Dear colleague,

An ideal armchair ribbon cut from a honeycomb lattice has a gap fixed by two things: its width, and the remainder of its row count on division by three. I derive both from the way the edge joins the two valleys, then put in numbers for your 20 nm ribbon.

## 1. Premises and conventions

The model has one orbital per site, nearest-neighbour hopping $-t$ with $t>0$, on-site energy zero, and no spin-dependent terms. Levels are counted per spin. The edges are straight, parallel and undistorted: $t$ is the same on every bond, and sites beyond the edges are absent.

Let $a$ be the lattice constant, $y$ the direction along the ribbon and $x$ the direction across it. The vectors from an A site to its three B neighbours are

$$\boldsymbol\delta_1=\Big(0,\tfrac{a}{\sqrt3}\Big),\qquad \boldsymbol\delta_{2,3}=\Big(\pm\tfrac a2,-\tfrac{a}{2\sqrt3}\Big).$$

The sites lie on rows $x_n=na/2$, and each row carries both A and B sites. The ribbon keeps rows $n=1,\dots,N$. The first missing rows are $n=0$ and $n=N+1$, and the distance between them is

$$W=\frac{(N+1)a}{2}.$$

This $W$ is the width used throughout. It exceeds the distance between the outermost occupied rows by $a$.

In the interior the amplitudes obey

$$E\psi_A(\mathbf r)=-t\sum_{i}\psi_B(\mathbf r+\boldsymbol\delta_i),\qquad E\psi_B(\mathbf r)=-t\sum_{i}\psi_A(\mathbf r-\boldsymbol\delta_i).$$

## 2. The two valleys

For plane waves $e^{i\mathbf k\cdot\mathbf r}$ on both sublattices, the first equation becomes $E\psi_A=-t f(\mathbf k)\psi_B$ with

$$f(\mathbf k)=e^{ik_ya/\sqrt3}+2e^{-ik_ya/(2\sqrt3)}\cos\frac{k_xa}{2}.$$

The second contains $f^*$. At $k_y=0$ and $k_x=\pm K$, with

$$K=\frac{4\pi}{3a},$$

the cosine equals $-\tfrac12$ and $f$ vanishes. These points are the valleys K (upper sign) and K′ (lower sign). Write $\tau=\pm1$ for the valley and set $\mathbf k=(\tau K+q_x,q_y)$. To first order in $\mathbf q a$,

$$\cos\frac{(\tau K+q_x)a}{2}\simeq-\frac12-\tau\frac{\sqrt3}{4}q_xa .$$

The exponentials contribute $iq_ya/\sqrt3+iq_ya/(2\sqrt3)=i\sqrt3\,q_ya/2$. Hence

$$-tf\simeq\hbar v(\tau q_x-iq_y),\qquad \hbar v=\frac{\sqrt3}{2}at .$$

Now write the wavefunction with slowly varying envelopes, whose Fourier components satisfy $|\mathbf q|a\ll1$:

$$\psi_s(\mathbf r)=e^{iKx}F_s(\mathbf r)+e^{-iKx}F'_s(\mathbf r),\qquad s=A,B.$$

Translation along the ribbon lets us take $F=e^{iky}\phi(x)$ and $F'=e^{iky}\phi'(x)$, where $\phi$ and $\phi'$ are two-component columns $(A,B)$. The prime labels the valley and is not a derivative. Replacing $q_x$ by $-i\,d/dx$ gives

$$\hbar v\Big(-i\sigma_x\frac{d}{dx}+k\sigma_y\Big)\phi=E\phi,\qquad
\hbar v\Big(+i\sigma_x\frac{d}{dx}+k\sigma_y\Big)\phi'=E\phi'. \tag{1}$$

If both equations hold, their sum solves the interior lattice equations to this order. The interior therefore leaves the valleys uncoupled, and any mixing has to come from the edges.

## 3. What the edge demands

Consider an A site on row 1. Its neighbour at $\boldsymbol\delta_3$ would lie on row 0 and is absent, so its equation has two hopping terms instead of three. We may restore the interior form of the equation by adding a fictitious B amplitude on row 0, provided that amplitude is zero. A B site on row 1 likewise lacks an A neighbour on row 0. Each row-0 site is the missing neighbour of one row-1 site, so *both* sublattice amplitudes must vanish on row 0. The same argument applies at row $N+1$.

For the envelopes this means

$$\phi(0)+\phi'(0)=0,\qquad e^{iKW}\phi(W)+e^{-iKW}\phi'(W)=0. \tag{2}$$

Each line is a two-component equation. This is the valley-mixing boundary condition.

A state in one valley cannot satisfy it. If $\phi'=0$, then (2) requires $\phi(0)=0$. Equation (1) is a linear first-order system, so a solution that vanishes at one point vanishes everywhere. Every nonzero state of the ribbon therefore has weight in both valleys.

The condition also confines the electron. From (1), the envelope probability current across the ribbon is

$$J_x=v\big(\phi^\dagger\sigma_x\phi-\phi'^\dagger\sigma_x\phi'\big).$$

At either edge, (2) makes $\phi'$ equal to $\phi$ times a phase factor, so the two terms cancel and $J_x=0$. The current carried to the edge in one valley returns in the other.

## 4. Unfolding the ribbon

The two valley equations in (1) differ by the sign of $d/dx$. Reflecting the K′ part therefore turns it into a K part. Define one spinor on the doubled interval $-W\le x\le W$:

$$\chi(x)=\begin{cases}\phi(x), & 0\le x\le W,\\[2pt] -\phi'(-x), & -W\le x\le0.\end{cases}$$

For $x<0$, the chain rule changes the sign of the derivative, so $\chi$ obeys the K equation on both halves:

$$\hbar v\Big(-i\sigma_x\frac{d}{dx}+k\sigma_y\Big)\chi=E\chi .$$

The first condition in (2) says $\phi(0)=-\phi'(0)$, which makes $\chi$ continuous at $x=0$. The second gives

$$\chi(W)=\phi(W)=-e^{-2iKW}\phi'(W)=e^{-2iKW}\chi(-W). \tag{3}$$

The ribbon with two valleys has become a ring of circumference $2W$ with one valley and a twisted periodic condition.

On this ring $-i\,d/dx$ is self-adjoint and commutes with the Hamiltonian. Its eigenfunctions $e^{iqx}$ form a complete set, so we may take $\chi=e^{iqx}u$ with a constant spinor $u$. Condition (3) becomes $e^{2iqW}=e^{-2iKW}$, and therefore

$$\boxed{\,q_j=\frac{j\pi}{W}-\frac{4\pi}{3a},\qquad j\in\mathbb Z\,} \tag{4}$$

with the premise $|q_j|a\ll1$ selecting the integers $j$ that belong to the envelope theory.

The spinor $u$ is an eigenvector of $\hbar v(q_j\sigma_x+k\sigma_y)$. The square of this matrix is $(\hbar v)^2(q_j^2+k^2)$ times the unit matrix, and its trace is zero, so

$$E_{j,\pm}(k)=\pm\hbar v\sqrt{q_j^2+k^2}. \tag{5}$$

Folding back gives $\phi=e^{iq_jx}u$ and $\phi'=-e^{-iq_jx}u$. Both sublattice amplitudes are then proportional to

$$e^{i(K+q_j)x}-e^{-i(K+q_j)x}=2i\sin\frac{j\pi x}{W},$$

which vanishes on both missing rows, as required.

## 5. Three classes of ribbon

Since $KW=2\pi(N+1)/3$, equation (4) can be written as

$$\frac{q_jW}{\pi}=j-\frac{2(N+1)}{3}. \tag{6}$$

For an integer $p\ge0$ the possibilities are:

- $N=3p+2$: the subtracted number is $2p+2$, an integer. The choice $j=2p+2$ gives $q_j=0$.
- $N=3p$: the subtracted number is $2p+\tfrac23$. The smallest $|q_j|$ occurs at $j=2p+1$, where $q_jW/\pi=+\tfrac13$.
- $N=3p+1$: the subtracted number is $2p+\tfrac43$. The smallest $|q_j|$ again occurs at $j=2p+1$, where $q_jW/\pi=-\tfrac13$.

In the first class (5) contains the branches $E=\pm\hbar v|k|$, which meet at zero energy: the ribbon is gapless. In the other two classes the band edges lie at $k=0$ and $E=\pm\hbar v\pi/(3W)$, so

$$\boxed{\,E_g=\frac{2\pi\hbar v}{3W}\quad(N\neq3p+2),\qquad E_g=0\quad(N=3p+2)\,} \tag{7}$$

Inserting $\hbar v$ and $W$ gives the equivalent form $E_g=2\pi t/[\sqrt3\,(N+1)]$ for the gapped classes.

## 6. What becomes of the valley degeneracy

Two different subbands $j\ne j'$ coincide in (5) when $q_{j'}=-q_j$. By (6) this requires

$$j+j'=\frac{4(N+1)}{3}.$$

The right side is an integer if and only if $N+1$ is divisible by three. Two statements follow:

- For $N=3p$ and $N=3p+1$ no two subbands coincide. The values of $|q_j|W/\pi$ are $\tfrac13,\tfrac23,\tfrac43,\tfrac53,\dots$, each occurring once.
- For $N=3p+2$ the value $q=0$ occurs once, and each nonzero $|q_j|W/\pi=1,2,\dots$ occurs twice.

The pairs in the second case belong to the linear expansion of $f$. The lattice solution in the next section splits them.

## 7. A check without envelopes

The lattice problem can be solved directly. Put $\psi_A=e^{iky}\alpha\sin n\theta$ and $\psi_B=e^{iky}\beta\sin n\theta$. The sine vanishes at $n=0$, and it vanishes at $n=N+1$ if

$$\theta_j=\frac{j\pi}{N+1},\qquad j=1,\dots,N .$$

Because $\sin(n-1)\theta+\sin(n+1)\theta=2\cos\theta\,\sin n\theta$, every row gives the same pair of equations for $\alpha$ and $\beta$. Their solutions are

$$E=\pm t\,\Big|1+2\cos\theta_j\,e^{-i\sqrt3ka/2}\Big|. \tag{8}$$

The $N$ sine vectors are linearly independent and each gives two energies, so (8) contains all $2N$ states at a given $k$. With $x=na/2$, the transverse wave number is $2\theta_j/a=j\pi/W$. Measured from $K$, it is the $q_j$ of (4).

The gap also follows from (8). The ribbon has period $\sqrt3a$, so $\kappa=\sqrt3ka/2$ runs from $-\pi/2$ to $\pi/2$, and

$$E^2/t^2=1+4\cos\theta_j\cos\kappa+4\cos^2\theta_j .$$

If $\cos\theta_j\ge0$, then $|E|\ge t$. If $\cos\theta_j<0$, the minimum is at $k=0$ and equals $t|1+2\cos\theta_j|<t$. For $N\ge2$ at least one $\theta_j$ has a negative cosine, so the band edges lie at $k=0$.

Set $\theta_j=2\pi/3+\delta$, so that $\delta=q_ja/2$. Then

$$1+2\cos\theta_j=1-\cos\delta-\sqrt3\sin\delta. \tag{9}$$

To first order in $\delta$ this gives $|E|=\sqrt3\,t|\delta|=\hbar v|q_j|$, in agreement with (5) at $k=0$. The term $1-\cos\delta$ is of second order, and it has two consequences.

First, with $\delta_0=\pi/[3(N+1)]$, the lattice gap is

$$E_g^{\rm lat}=2t\big[\sqrt3\sin\delta_0\mp(1-\cos\delta_0)\big],$$

where the upper sign holds for $N=3p$ with $p\ge1$ and the lower sign for $N=3p+1$ with $p\ge1$. The signs follow from $\delta=+\delta_0$ and $\delta=-\delta_0$ in (9).

Second, for $N=3p+2$ the paired subbands have $\delta=\pm m\pi/(N+1)$ with $m=1,2,\dots$. While $m\pi/(N+1)<\pi/3$, their energies at $k=0$ differ by

$$\Delta_m=2t\Big[1-\cos\frac{m\pi}{N+1}\Big]. \tag{10}$$

This is positive, so the lattice removes the remaining degeneracy of these pairs at $k=0$. The gapless crossing survives, because $\delta=0$ makes (9) vanish identically.

The gap drops to zero at every third row count, while the other two classes follow a common decrease as the ribbon widens. Plotted is $E_g/t$ against $N$ for narrow ribbons, with points from the lattice solution (8) and a curve from (7) for the gapped classes; this ratio depends on neither $a$ nor $t$. The lattice values lie below the curve for $N=3p$ and above it for $N=3p+1$, and they approach it as $N$ grows.

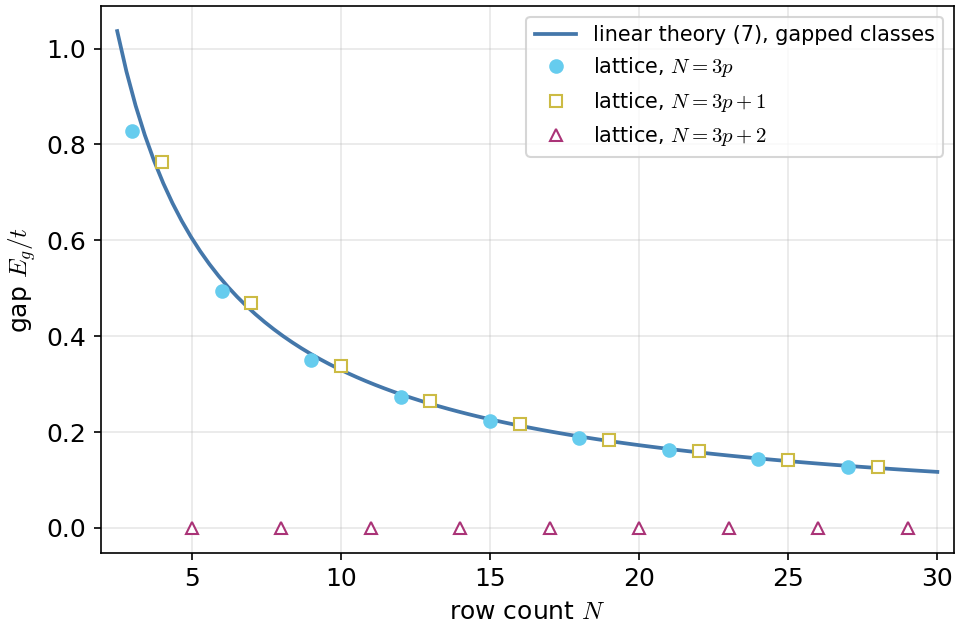

## 8. Your ribbon

Take a model ribbon of width 20 nm with ideal armchair edges, an assumed lattice constant $a=$ 0.25 nm and an assumed hopping $t=$ 3 eV. Then $\hbar v=$ 0.650 eV nm, or $v=$ 9.87 × 10⁵ m/s.

The width corresponds to $N=$ 159 rows, a multiple of three, so the ribbon is gapped. The lowest subband has $j=$ 107 and $q_j=\pi/(3W)=$ 0.0524 nm$^{-1}$. Equation (7) gives

$$E_g=\frac{2\pi\hbar v}{3W},\quad\text{which evaluates to}$$

**68.02 meV.**

The first four conduction subbands start at 34.0, 68.0, 136 and 170 meV above midgap, each without a valley partner.

Adding or removing one row gives the other two classes:

| Rows $N$ | $W$ (nm) | Class | $E_g$ from (7) (meV) | $E_g$ from (8) (meV) |
|---|---|---|---|---|
| 158 | 19.875 | $3p+2$ | 0 | 0 |
| 159 | 20.000 | $3p$ | 68.02 | 67.89 |
| 160 | 20.125 | $3p+1$ | 67.60 | 67.72 |

In the gapless ribbon, the first pair of conduction subbands starts at 103 meV in the linear theory, and (10) splits it by 1.17 meV.

For your lithography, the step that matters is one row, $a/2=$ 0.125 nm. Any width window of length $3a/2=$ 0.375 nm contains three consecutive row counts, and hence all three classes. Within this model, a nominal width of 20 nm with a tolerance window at least that long does not decide whether the ribbon has a gap. The row count does.